# The self-energy functional and dynamical mean-field theory

The grand potential of interacting electrons on a lattice can be written as a functional of the self-energy that is stationary at the physical self-energy. The hopping enters this functional through one explicit term. The rest can be taken from a smaller system with the same interaction. We derive this construction, show that the self-consistency condition of dynamical mean-field theory (DMFT) makes it stationary, and evaluate it for the Bethe lattice with a two-site reference system.

## 1. Model, conventions and premises

The Hubbard model describes a narrow band with one orbital on each of $N$ sites:

$$H=\sum_{ij\sigma}h_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow}.$$

Here $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$, and $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$. The tight-binding matrix $h$ is real and symmetric, with $h_{ii}=0$. The energy $U>0$ is the cost of putting two electrons on one site.

We set $\hbar=k_B=1$. At temperature $T$ and chemical potential $\mu$ the grand potential is $\Omega=-T\ln\mathcal Z$, where $\mathcal Z$ is the grand partition function. The Green's function $G_{ij}(\tau)=-\langle\mathcal T\,c_{i\sigma}(\tau)c^\dagger_{j\sigma}(0)\rangle$, ordered in imaginary time $\tau$, is used through its Fourier components at the Matsubara frequencies $\omega_n=(2n+1)\pi T$. Without interaction its inverse is the matrix

$$K_h=G_0^{-1}=i\omega_n+\mu-h .$$

We call any such inverse free propagator a *kernel*. Kernels are taken diagonal in frequency and spin. The trace includes frequency, site and spin:

$$\mathrm{Tr}\,X=T\sum_n e^{i\omega_n0^+}\sum_{i\sigma}X_{ii,\sigma}(i\omega_n).$$

The derivation rests on three premises.

**P1, equilibrium.** The system is described by the fermionic coherent-state path integral. For an arbitrary kernel $K$ define

$$W[K]=-T\ln\int\mathcal D[\bar c,c]\,\exp\Big(\sum_{nij\sigma}\bar c_{in\sigma}K_{ij}(i\omega_n)\,c_{jn\sigma}-S_U\Big),\tag{1}$$

where $\bar c,c$ are anticommuting variables and $S_U$ is the action of the $U$ term. The lattice has $\Omega=W[K_h]$. The measure and the trace of a logarithm are normalised so that, for $U=0$, $W=\mathrm{Tr}\ln(-K^{-1})$ and a level at energy $\xi$ from $\mu$ contributes $-T\ln(1+e^{-\xi/T})$ per spin. Each kernel yields a Green's function $G_{ij}=-\langle c_i\bar c_j\rangle$ and, through Dyson's equation, a self-energy:

$$\Sigma=K-G^{-1}.\tag{2}$$

**P2, invertibility.** There is a domain of kernels, containing $K_h$ and the reference kernels introduced below, on which $W$ is smooth and the maps $K\mapsto G$ and $K\mapsto\Sigma$ are one-to-one with smooth inverses. All functionals are taken on this domain.

**P3, homogeneity.** All sites are equivalent and the state is paramagnetic, so local quantities depend neither on the site nor on the spin.

## 2. A functional that does not contain the hopping

Change the kernel by $\delta K$ in (1). Differentiating the exponential brings down $\sum\bar c_i\,\delta K_{ij}\,c_j$. Anticommutation gives $\langle\bar c_ic_j\rangle=G_{ji}$, and therefore

$$\delta W=-\mathrm{Tr}(G\,\delta K).\tag{3}$$

Equation (2) and the rule $\delta(G^{-1})=-G^{-1}\delta G\,G^{-1}$ give $\delta K=\delta\Sigma-G^{-1}\delta G\,G^{-1}$. Insert this in (3) and use the cyclic property of the trace together with $\delta\,\mathrm{Tr}\ln(-G)=\mathrm{Tr}(G^{-1}\delta G)$:

$$\delta W=-\mathrm{Tr}(G\,\delta\Sigma)+\delta\,\mathrm{Tr}\ln(-G).\tag{4}$$

By P2 we may treat $G$ as the independent variable, with $K$ and $\Sigma$ determined by it. The **Luttinger–Ward functional** is then defined by

$$\Phi[G]=W-\mathrm{Tr}\ln(-G)+\mathrm{Tr}(\Sigma G).$$

According to (4), its first two terms together vary by $-\mathrm{Tr}(G\,\delta\Sigma)$. This cancels one of the two terms from the product $\Sigma G$ and leaves

$$\delta\Phi=\mathrm{Tr}(\Sigma\,\delta G).$$

Thus $\Sigma$ and $G$ are conjugate variables. P2 equally allows $\Sigma$ to be the independent variable, with $G=G[\Sigma]$ and $K=K[\Sigma]$. The Legendre transform of $\Phi$ is

$$F[\Sigma]=\Phi\big[G[\Sigma]\big]-\mathrm{Tr}\big(\Sigma\,G[\Sigma]\big)=W\big[K[\Sigma]\big]-\mathrm{Tr}\ln\big(-G[\Sigma]\big),\tag{5}$$

and (4) gives its variation:

$$\delta F=-\mathrm{Tr}\big(G[\Sigma]\,\delta\Sigma\big).\tag{6}$$

Consider what went into $F$. The functional $W$ is fixed by $S_U$ and $T$, and the kernel is merely its argument. The maps $K\mapsto G$ and $K\mapsto\Sigma$ follow from $W$, and so do their inverses. The matrix $h$ was not used at any point. Hence **systems with the same interaction and temperature have the same functional $F[\Sigma]$**, whatever their hopping. This is the sense in which $F$ is universal.

## 3. The variational principle

Now bring in the hopping by defining the **self-energy functional**

$$\Omega_h[\Sigma]=F[\Sigma]+\mathrm{Tr}\ln\big[-(K_h-\Sigma)^{-1}\big].\tag{7}$$

Its argument is a trial self-energy, which need not be that of the lattice. The second term varies by $\mathrm{Tr}[(K_h-\Sigma)^{-1}\delta\Sigma]$. With (6),

$$\delta\Omega_h=\mathrm{Tr}\Big\{\big[(K_h-\Sigma)^{-1}-G[\Sigma]\big]\,\delta\Sigma\Big\}.\tag{8}$$

This vanishes for every $\delta\Sigma$ if and only if the square bracket is zero. Since $G[\Sigma]=(K[\Sigma]-\Sigma)^{-1}$ by (2), that condition reads $K[\Sigma]=K_h$. In words, the trial self-energy is the one that the lattice kernel produces: it is the physical self-energy.

At that point the logarithms in (5) and (7) cancel, so $\Omega_h=W[K_h]=\Omega$. The functional is therefore stationary at the physical self-energy, and its value there is the grand potential. Because the linear term vanishes, a small error in $\Sigma$ enters $\Omega_h$ at second order.

## 4. Taking $F$ from a reference system

Equation (7) still contains $F$, which we have not evaluated. Its independence of the hopping lets us obtain it from a *reference system*: a model with the same interacting orbitals, the same $U$, $T$ and $\mu$, and one-particle terms chosen so that it can be solved.

We cut all bonds between the sites and attach to each site its own noninteracting bath. One such unit, an *impurity model*, has the Hamiltonian (chemical potential included)

$$H'=(\epsilon_0-\mu)\sum_\sigma n_\sigma+Un_\uparrow n_\downarrow+\sum_{k\sigma}\Big[\xi_k\,a^\dagger_{k\sigma}a_{k\sigma}+v_k\big(c^\dagger_\sigma a_{k\sigma}+a^\dagger_{k\sigma}c_\sigma\big)\Big].$$

The level shift $\epsilon_0$, the bath levels $\xi_k$ and the real couplings $v_k$ are free parameters, written collectively as $\lambda$. Primes mark quantities of the reference system.

The bath variables appear quadratically in the path integral, so they can be integrated out by completing the square. This has two effects. It produces the partition function of the uncoupled baths, whose grand potential we call $\Omega_b$. It also leaves the interacting orbitals with the kernel

$$K'=i\omega_n+\mu-\Delta(i\omega_n),\qquad \Delta(z)=\epsilon_0+\sum_k\frac{v_k^2}{z-\xi_k},\tag{9}$$

where $z$ is a complex frequency and $\Delta$ is called the hybridisation function. The interaction $S_U$ is untouched. The grand potential of the whole reference system is thus $\Omega'=\Omega_b+W[K']$, with the same $W$ as in (1).

Let $\Sigma'$ and $G'$ be the self-energy and Green's function on the interacting orbitals of the reference system. By P2, $K[\Sigma']=K'$ and $G[\Sigma']=G'$. Equation (5) then gives

$$F[\Sigma']=\Omega'-\Omega_b-\mathrm{Tr}\ln(-G').$$

Substituting this in (7) yields the working formula:

$$\boxed{\;\Omega_h[\Sigma']=\Omega'-\Omega_b+\mathrm{Tr}\ln\big[-(G_0^{-1}-\Sigma')^{-1}\big]-\mathrm{Tr}\ln(-G')\;}\tag{10}$$

Every term on the right is known once the reference system is solved. No expansion in $U$ or $h$ has been made: under P1 and P2, (10) is the value of the functional at $\Sigma'$.

The approximation comes in the next step. We restrict the trial self-energies to the family $\Sigma'(\lambda)$ and require

$$\frac{\partial\,\Omega_h[\Sigma'(\lambda)]}{\partial\lambda}=0\tag{11}$$

for each parameter that is varied. If there are several solutions, we select the one with the lowest $\Omega_h$.

## 5. DMFT as a stationary point

The units of the reference system are identical and disconnected. Therefore $\Sigma'$ and $G'$ are multiples of the unit matrix in the site indices. With the abbreviation $\zeta=i\omega_n+\mu-\Sigma'(i\omega_n)$, the diagonal element of $G'$ is

$$G_{\rm imp}=\frac{1}{\zeta-\Delta}.\tag{12}$$

The lattice matrix $K_h-\Sigma'=\zeta-h$ is diagonal in the eigenbasis of $h$. Let $\rho(\epsilon)$ be the density of eigenvalues of $h$, normalised to one, and from here on write $\langle\cdots\rangle_\rho=\int d\epsilon\,\rho(\epsilon)\cdots$. By P3 each diagonal element of $(\zeta-h)^{-1}$ equals the average of all of them:

$$G_{\rm loc}=\Big\langle\frac1{\zeta-\epsilon}\Big\rangle_\rho .\tag{13}$$

Dividing (10) by $N$ gives the functional per site, to which the two spins contribute equally:

$$f=\frac{\Omega'-\Omega_b}{N}-T\sum_{n\sigma}e^{i\omega_n0^+}\Big[\big\langle\ln(\epsilon-\zeta)\big\rangle_\rho-\ln(\Delta-\zeta)\Big].\tag{14}$$

The lattice enters through $\rho$ alone, so we use (14) for infinite lattices as well.

To find the derivative of $f$, insert $\delta\Sigma=(\partial\Sigma'/\partial\lambda)\,\delta\lambda$ in (8). This variation is diagonal in the sites, so the trace picks out the diagonal elements of the bracket:

$$\frac{\partial f}{\partial\lambda}=T\sum_{n\sigma}e^{i\omega_n0^+}\big[G_{\rm loc}(i\omega_n)-G_{\rm imp}(i\omega_n)\big]\,\frac{\partial\Sigma'(i\omega_n)}{\partial\lambda}.\tag{15}$$

Each parameter thus imposes one condition: a weighted sum of the mismatch $G_{\rm loc}-G_{\rm imp}$ must vanish.

Now let the bath be continuous, so that the sum in (9) becomes $\int d\xi\,\Gamma(\xi)/(z-\xi)$ with an adjustable weight $\Gamma(\xi)\ge0$. Suppose that a bath satisfies

$$\boxed{\;G_{\rm loc}(i\omega_n)=G_{\rm imp}(i\omega_n)\quad\text{for all }n\;}\tag{16}$$

This is the **DMFT self-consistency condition**. It makes every term of (15) zero, whichever parameter is varied. A DMFT solution is therefore a stationary point of the self-energy functional within the family of single-site self-energies.

The converse needs one more premise. If the derivatives $\partial\Sigma'/\partial\lambda$ are complete, meaning that no nonzero mismatch makes all the sums (15) vanish, then stationarity implies (16).

## 6. The Bethe lattice

The Bethe lattice is an infinite tree in which every site has $q$ neighbours. We give each bond the hopping $-t/\sqrt q$, with $t>0$, and take $q\to\infty$.

Removing one site splits the tree into $q$ disconnected branches. Let $G_{\rm br}$ be the Green's function at the end site of a branch. Block inversion of $\zeta-h$ gives $G_{\rm loc}^{-1}=\zeta-t^2G_{\rm br}$. The end site has $q-1$ branches of its own, so $G_{\rm br}^{-1}=\zeta-(1-1/q)\,t^2G_{\rm br}$. In the limit the two equations coincide:

$$G_{\rm loc}^{-1}=\zeta-t^2G_{\rm loc}.\tag{17}$$

The root that falls off as $1/\zeta$ is $G_{\rm loc}=(\zeta-\sqrt{\zeta^2-4t^2})/2t^2$. Its imaginary part just above the real $\zeta$ axis equals $-\pi\rho$, which gives a semicircular band of width $4t$:

$$\rho(\epsilon)=\frac{\sqrt{4t^2-\epsilon^2}}{2\pi t^2},\qquad |\epsilon|\le2t,\qquad \langle|\epsilon|\rangle_\rho=\frac{8t}{3\pi}.$$

Comparing (17) with (12) turns the DMFT condition into

$$\Delta=t^2G_{\rm loc}.\tag{18}$$

## 7. Solving the two-site reference system

We now keep a single bath level, with coupling $v>0$. We choose half filling, $\mu=U/2$, and restrict the family to $\epsilon_0=\xi=0$. Then $H'$ is unchanged by the particle–hole transformation $c\to c^\dagger$, $a\to-a^\dagger$, and $v$ is the one variational parameter. We take $T\to0$ at fixed $v$; the case $v=0$ is understood as the subsequent limit $v\to0$.

**Energies.** The interacting site has energy $-U/2$ when singly occupied and zero when empty or doubly occupied. With two electrons, the hopping couples the singlet with one electron on each site to the even combination of the two doubly occupied states. With one electron, it couples the two sites directly. The matrices are

$$H'_2=\begin{pmatrix}-U/2&2v\\2v&0\end{pmatrix},\qquad H'_1=\begin{pmatrix}-U/2&v\\v&0\end{pmatrix}.$$

Define $A=\sqrt{U^2+64v^2}$ and $B=\sqrt{U^2+16v^2}$. The eigenvalues are $(-U\pm A)/4$ and $(-U\pm B)/4$, respectively. The three-electron energies equal the one-electron energies by particle–hole symmetry. The remaining states lie at $-U/2$ (the triplet) or at zero. Since $A>B>U$, the ground state is the nondegenerate singlet with

$$E_0=-\frac{U+A}{4}.$$

**Green's function.** Adding or removing an electron costs one of the two energies $\omega_\pm=(A\pm B)/4$, which obey

$$\omega_++\omega_-=\frac A2,\qquad \omega_+\omega_-=3v^2,\qquad \omega_+^2+\omega_-^2=10v^2+\frac{U^2}{4}.$$

By the Lehmann representation, $G_{\rm imp}$ has simple poles at $\pm\omega_+$ and $\pm\omega_-$ with total weight one. Particle–hole symmetry makes it odd in $z$. These facts leave one unknown constant $b$:

$$G_{\rm imp}(z)=\frac{z\,(z^2-b)}{(z^2-\omega_+^2)(z^2-\omega_-^2)}=\frac1z+\frac{\omega_+^2+\omega_-^2-b}{z^3}+\dots$$

The coefficient of $1/z^3$ is the second spectral moment. It equals the expectation value of the anticommutator $\{X,X^\dagger\}$, where

$$X=[c_\uparrow,H']=U\big(n_\downarrow-\tfrac12\big)c_\uparrow+va_\uparrow .$$

Because $(n_\downarrow-\tfrac12)^2=\tfrac14$, the anticommutator is $U^2/4+v^2$. Hence $b=9v^2$.

**Self-energy.** The denominator of $G_{\rm imp}$ can be written as $(z^2-v^2)(z^2-9v^2)-U^2z^2/4$. Inverting the fraction gives

$$G_{\rm imp}^{-1}=z-\frac{v^2}{z}-\frac{U^2}{4}\,\frac{z}{z^2-9v^2}.$$

Comparison with (12), where $\Delta=v^2/z$ and $\mu=U/2$, identifies the trial self-energy:

$$\Sigma'(z)=\frac U2+\frac{U^2}{4}\,\frac{z}{z^2-9v^2}.\tag{19}$$

The excitation energies of the lattice solve $z+\mu-\Sigma'(z)=\epsilon$. For $v>0$ and small $z$, (19) gives $z\approx Z\epsilon$, with the quasiparticle weight

$$Z=\Big(1-\frac{d\Sigma'}{dz}\Big|_{z=0}\Big)^{-1}=\frac{36v^2}{36v^2+U^2}.\tag{20}$$

A band then crosses the Fermi level, and the trial state is a metal. For $v=0$ the solutions are instead

$$z_\pm=\frac{\epsilon\pm r}{2},\qquad r=\sqrt{\epsilon^2+U^2}.$$

These two bands are separated by the gap $\sqrt{4t^2+U^2}-2t$, and the trial state is an insulator.

## 8. The functional as a function of $v$

**Frequency integral.** On the imaginary axis, $z=i\omega$ with $\omega>0$, write $\zeta=iu$, $G_{\rm loc}=-ig$ and $G_{\rm imp}=-ig_{\rm imp}$. Equations (19), (17) and (12) give three positive functions:

$$u=\omega+\frac{U^2}{4}\frac{\omega}{\omega^2+9v^2},\qquad g=\frac{2}{u+\sqrt{u^2+4t^2}},\qquad g_{\rm imp}=\frac{1}{u+v^2/\omega}.$$

As $T\to0$, we have $\Omega'/N\to E_0$, $\Omega_b/N=-T\ln4\to0$ and $T\sum_n\to\int d\omega/2\pi$. Since $\rho$ is even, the phases of the two logarithms in (14) cancel. The bracket is then real and even in $\omega$, and it decays as $1/\omega^2$, so the convergence factor can be dropped:

$$f(v)=E_0-\frac2\pi\int_0^\infty d\omega\,\Big\langle\ln\big(|iu-\epsilon|\,g_{\rm imp}\big)\Big\rangle_\rho .\tag{21}$$

**Sum over poles.** The frequency integral can be done in closed form. We have $\zeta-\epsilon=P(z)/(z^2-9v^2)$ with

$$P(z)=(z-\epsilon)(z^2-9v^2)-\frac{U^2}{4}z .$$

This cubic is the characteristic polynomial of the real symmetric tridiagonal matrix with diagonal $(\epsilon,0,0)$ and off-diagonal $(U/2,3v)$, so its roots $z_1,z_2,z_3$ are real. The factor $\omega^2+9v^2$ cancels in the argument of the logarithm in (21), leaving

$$|iu-\epsilon|^2g_{\rm imp}^2=\frac{\omega^2\prod_{j=1}^3(\omega^2+z_j^2)}{(\omega^2+\omega_+^2)^2(\omega^2+\omega_-^2)^2}.$$

Apply $\int_0^\infty d\omega\,\ln[(\omega^2+x^2)/(\omega^2+y^2)]=\pi(|x|-|y|)$ to the four pairs of factors. At fixed $\epsilon$ the integral in (21) becomes $\frac\pi2\big(\sum_j|z_j|-A\big)$, and so

$$f(v)=-\frac U4+\frac{3A}{4}-\Big\langle\sum_{j=1}^3|z_j|\Big\rangle_\rho .\tag{22}$$

**Slope.** From $\Sigma'=U/2-i(u-\omega)$ we get

$$\frac{\partial\Sigma'}{\partial v}=-i\,\frac{\partial u}{\partial v}=\frac{9i\,U^2v\omega}{2(\omega^2+9v^2)^2}.$$

The general result (15) therefore takes the form

$$\frac{df}{dv}=\frac{9U^2v}{\pi}\int_0^\infty d\omega\,\frac{\omega\,(g-g_{\rm imp})}{(\omega^2+9v^2)^2}.\tag{23}$$

Equation (17) reads $1/g=u+t^2g$. Subtracting it from $1/g_{\rm imp}=u+v^2/\omega$ shows that the mismatch is

$$g-g_{\rm imp}=\frac{g\,g_{\rm imp}}{\omega}\,\big(v^2-t^2\omega g\big).\tag{24}$$

The product $\omega g=2\big/\big[u/\omega+\sqrt{(u/\omega)^2+4t^2/\omega^2}\big]$ rises monotonically from 0 to 1, because both $u/\omega$ and $1/\omega$ decrease with $\omega$. This has two consequences.

First, the mismatch cannot vanish at all frequencies. One bath level cannot satisfy the DMFT condition (18), and a stationary point with $v>0$ must come from cancellation within the integral (23).

Second, for $v\ge t$ the mismatch is positive everywhere, so $df/dv>0$. Any metallic stationary point lies in $0<v<t$, where the mismatch changes sign once.

## 9. When the insulator is unstable

The function $f$ is even in $v$, and its curvature at $v=0$ follows from the shifts of the roots. Write $P=P_0-9v^2(z-\epsilon)$, with $P_0=z(z-z_+)(z-z_-)$. The roots of $P_0$ are distinct, so to first order in $v^2$ each moves by $9v^2(z-\epsilon)/(dP_0/dz)$. Using $z_++z_-=\epsilon$ and $z_+z_-=-U^2/4$, the root at zero and the two outer roots shift by

$$\delta z_0=\frac{36v^2\epsilon}{U^2},\qquad \delta z_\pm=\mp\frac{9v^2}{r}\,\frac{z_\mp}{z_\pm}.$$

Since $z_+>0>z_-$, the sum of moduli is $r+|\delta z_0|+\delta z_+-\delta z_-$, where $\delta z_+-\delta z_-=18v^2(2\epsilon^2+U^2)/(U^2r)$. Also $\frac{3A}{4}=\frac{3U}{4}+\frac{24v^2}{U}+O(v^4)$. Equation (22) becomes

$$f(v)=\frac U2-\langle r\rangle_\rho+C\,v^2+O(v^4),$$

$$C=\frac{6}{U^2}\Big[4U-6\langle|\epsilon|\rangle_\rho-3\Big\langle\frac{2\epsilon^2+U^2}{\sqrt{\epsilon^2+U^2}}\Big\rangle_\rho\Big].\tag{25}$$

The square bracket tends to $-12\langle|\epsilon|\rangle_\rho$ as $U\to0$. Its derivative with respect to $U$ is $4-3\langle U^3/r^3\rangle_\rho$, which is at least 1. It therefore has a single zero, $U_c$.

For $U>U_c$ the insulating stationary point $v=0$ is a local minimum of $f(v)$. For $U<U_c$, $f$ first falls as $v$ grows and is rising again by $v=t$. A metallic minimum then lies in between, with a lower grand potential than the insulator, and the rule of Section 4 selects it.

## 10. Numerical illustration

Take a model band with the assumed parameters $t$ = 0.5 eV and $U$ = 2 eV, at half filling and zero temperature. The bandwidth is 2 eV and $U/t$ = 4.0. All results below are those of this model with the two-site reference system.

The zero of (25) lies at $U_c/t$ = 5.84, that is, $U_c$ = 2.92 eV. Our $U$ is smaller, and the curvature coefficient is negative, $Ct$ = −0.812. The table lists the functional from (22) and its slope from (23).

| $v/t$ | $f/t$ | $df/dv$ |
|---|---|---|
| 0 | -2.1214 | 0 |
| 1/4 | -2.1545 | -0.1667 |
| 1/2 | -2.1768 | -0.0099 |
| 3/4 | -2.1664 | 0.0777 |
| 1 | -2.1433 | 0.1003 |

The slope changes sign between $v/t=1/2$ and $3/4$. Solving $df/dv=0$ in that interval gives the minimum at $v/t$ = 0.519, or $v$ = 0.259 eV, where $f/t$ = -2.1769.

This metallic solution lies 27.8 meV per site below the insulating one, which would have a gap of 1.24 eV. By (20) its quasiparticle weight is $Z$ = 0.377: near the Fermi level, the interaction multiplies the band energies by this factor.

The coupling $v$ runs from zero to $t$ in the figure, which shows the functional (22) measured from its insulating value $f(0)$, at half filling and zero temperature, for our $U/t$ = 4.0 and three stronger interactions. As $U$ grows, the metallic minimum, here at $v/t$ = 0.519, becomes shallower and moves to smaller $v$, until it merges with the insulating point $v=0$ at $U_c/t$ = 5.84. For larger $U$ the functional rises from $v=0$, and the insulator is the minimum.

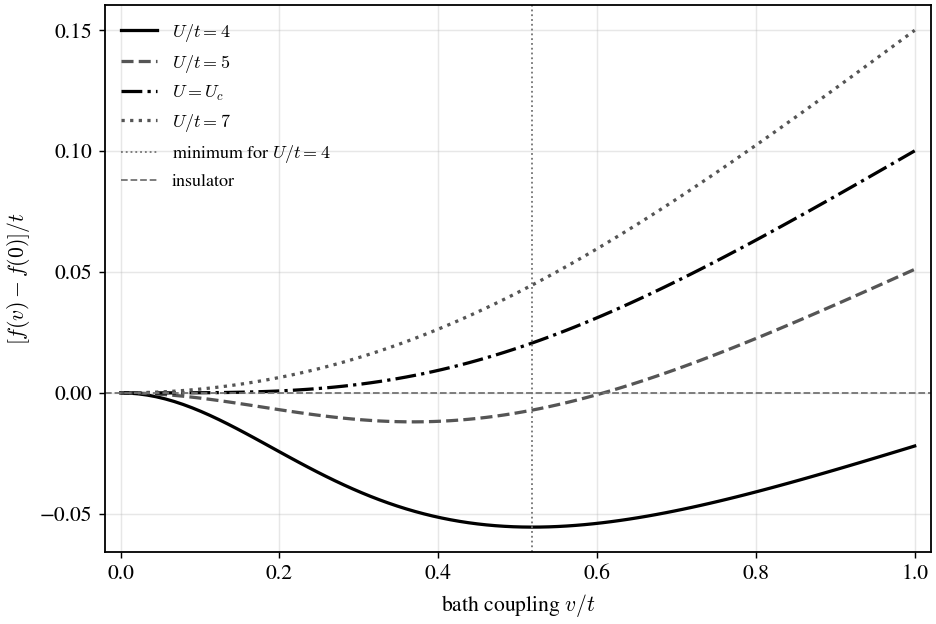

At the minimum, the mismatch (24) changes sign at $\omega$ = 0.236 eV. Lower frequencies contribute 0.0564 to $df/dv$, and higher frequencies contribute -0.0564. With one bath level the functional is stationary because these two parts cancel. With a continuous bath that satisfies the DMFT condition (16), the same integrand vanishes at every frequency.